\section*{Valence band edges of a wurtzite nitride at $\Gamma$}

\textbf{Problem.} The valence states of a wurtzite nitride at $\Gamma$ are modelled by three orbitals that transform under $C_{6v}$ like $x,y,z$, each with spin $\tfrac12$. The crystal-field parameter is $D_1$; the spin-orbit parameters are $D_2$ and $D_3$. Electron energies are counted upwards from the $p_z$-like level without spin-orbit coupling.

(a) Set up the smallest model with three doublets and solve it. (b) Find the order of the levels for negative crystal-field splitting. (c) Evaluate the model for assumed parameters $D_1=-200$~meV, $D_2=6$~meV and $D_3=7$~meV, with the band gap of AlN. (d) Compare the model with the most general Hamiltonian that the symmetry allows in this space.

\subsection*{Solution}

\textbf{(a) Model and closed form.} Three doublets need six orthogonal states, and three orbitals with two spin directions supply exactly six. Take $|{\pm1}\rangle=\mp(|x\rangle\pm i|y\rangle)/\sqrt2$ and $|0\rangle=|z\rangle$. Let $\mathbf L$ be the dimensionless angular momentum with $l=1$, and $\boldsymbol\sigma$ the Pauli matrices. The Hamiltonian is
\begin{equation}
H=D_1L_z^2+D_2L_z\sigma_z+D_3(L_x\sigma_x+L_y\sigma_y).
\end{equation}
With $L_\pm=L_x\pm iL_y$ and $\sigma_\pm=(\sigma_x\pm i\sigma_y)/2$, the last bracket becomes
\begin{equation}
L_x\sigma_x+L_y\sigma_y=L_+\sigma_-+L_-\sigma_+ .
\end{equation}
It therefore conserves $J_z=L_z+\sigma_z/2$, and $H$ splits into blocks.

The state $|1,\uparrow\rangle$ is alone at $J_z=\tfrac32$. Its energy, shared with its time-reversed partner $|{-1},\downarrow\rangle$, is
\begin{equation}
E(\Gamma_9)=D_1+D_2 .
\end{equation}
At $J_z=\tfrac12$ the states $|1,\downarrow\rangle$ and $|0,\uparrow\rangle$ mix. Since $L_+|0\rangle=\sqrt2\,|1\rangle$, their block is
\begin{equation}
B=\begin{pmatrix}D_1-D_2&\sqrt2\,D_3\\ \sqrt2\,D_3&0\end{pmatrix}.
\end{equation}
Its characteristic polynomial is
\begin{equation}
P(E)=E^2-(D_1-D_2)E-2D_3^2 ,
\end{equation}
and its zeros are
\begin{equation}
E_\pm(\Gamma_7)=\frac{D_1-D_2}{2}\pm\sqrt{\left(\frac{D_1-D_2}{2}\right)^2+2D_3^2}.
\end{equation}
Time reversal gives the same two energies at $J_z=-\tfrac12$. The six states thus form one $\Gamma_9$ doublet and two $\Gamma_7$ doublets.

\textbf{(b) Order of the levels.} Insert the $\Gamma_9$ energy into the $\Gamma_7$ polynomial:
\begin{equation}
P(D_1+D_2)=2\left[D_2(D_1+D_2)-D_3^2\right].
\end{equation}
For $D_2>0$ and $D_1+D_2<0$ the right-hand side is negative. An upward-opening parabola is negative strictly between its zeros, hence
\begin{equation}
E_-(\Gamma_7)<E(\Gamma_9)<E_+(\Gamma_7).
\end{equation}
The valence-band maximum is then a $\Gamma_7$ level. For $D_3\neq0$ its eigenvector in the basis of $B$ is proportional to $(E_+,\sqrt2\,D_3)$, so its $p_z$ weight is
\begin{equation}
w=\frac{2D_3^2}{E_+^2+2D_3^2}.
\end{equation}

The crystal-field parameter $D_1$ is varied in the figure, which shows the three levels for fixed $D_2=6$ meV and $D_3=7$ meV. For negative $D_1$ the $\Gamma_9$ level lies between the two $\Gamma_7$ levels. It crosses $E_+$ at $D_1=D_3^2/D_2-D_2=2.2$ meV and is the highest level beyond, while the two $\Gamma_7$ levels avoid each other.

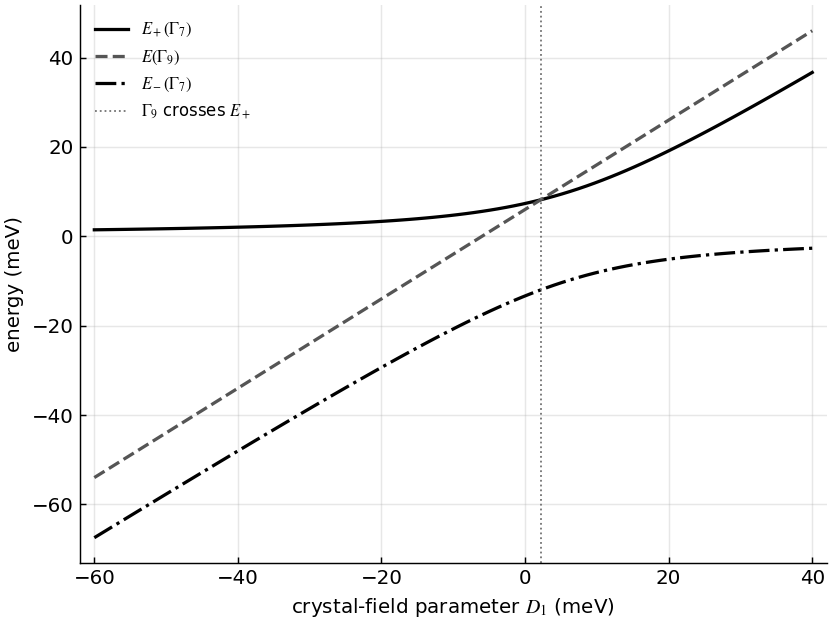

\textbf{(c) Numbers.} The assumed parameters satisfy the conditions in (b). They give
\begin{equation}
\begin{aligned}
E_+(\Gamma_7)&=0.47\ \text{meV},\\
E(\Gamma_9)&=-194.00\ \text{meV},\\
E_-(\Gamma_7)&=-206.47\ \text{meV}.
\end{aligned}
\end{equation}
The $p_z$ weight of the highest level is $w=0.9977$.

The gap $E_g$ separates the conduction-band edge at $\Gamma$ from the highest valence level. The transition energy from valence level $i$ to that edge is therefore $E_g+E_+-E_i$. With $E_g=6.015$~eV for AlN at room temperature (compiled value, Feneberg 2010), the model gives
\begin{equation}
\begin{array}{lcc}
\text{initial level}&\text{depth below }E_+\text{ (meV)}&\text{transition energy (eV)}\\
\hline
\Gamma_7,\ E_+&0&6.015\\
\Gamma_9&194.5&6.209\\
\Gamma_7,\ E_-&206.9&6.222
\end{array}
\end{equation}
The two lower rows rest on the assumed splittings and are results of the model.

\textbf{(d) Comparison with the general statement.} A sixfold rotation multiplies a state by $e^{-i\pi J_z/3}$. The values $J_z=\pm\tfrac12,\pm\tfrac32$ give four different factors, so no symmetric Hamiltonian mixes them. Time reversal pairs $J_z$ with $-J_z$. It is therefore enough to consider the positive values, for which the general Hermitian form is
\begin{equation}
H_{J_z>0}=\begin{pmatrix}g&0&0\\0&p&re^{i\varphi}\\0&re^{-i\varphi}&q\end{pmatrix},
\end{equation}
with real $g,p,q,r,\varphi$. The phase $\varphi$ disappears when one basis state is multiplied by a phase factor. Setting
\begin{equation}
D_1=\frac{g+p}{2}-q,\qquad D_2=\frac{g-p}{2},\qquad D_3=\frac{r}{\sqrt2}
\end{equation}
and counting energies from $q$ turns this matrix into the blocks of (a). The six-state model thus reproduces the general statement for every Hamiltonian in this space that respects $C_{6v}$ and time reversal:
\begin{equation}
\boxed{\begin{aligned}
E(\Gamma_9)&=D_1+D_2,\\
E_\pm(\Gamma_7)&=\tfrac12(D_1-D_2)\pm\sqrt{\tfrac14(D_1-D_2)^2+2D_3^2}.
\end{aligned}}
\end{equation}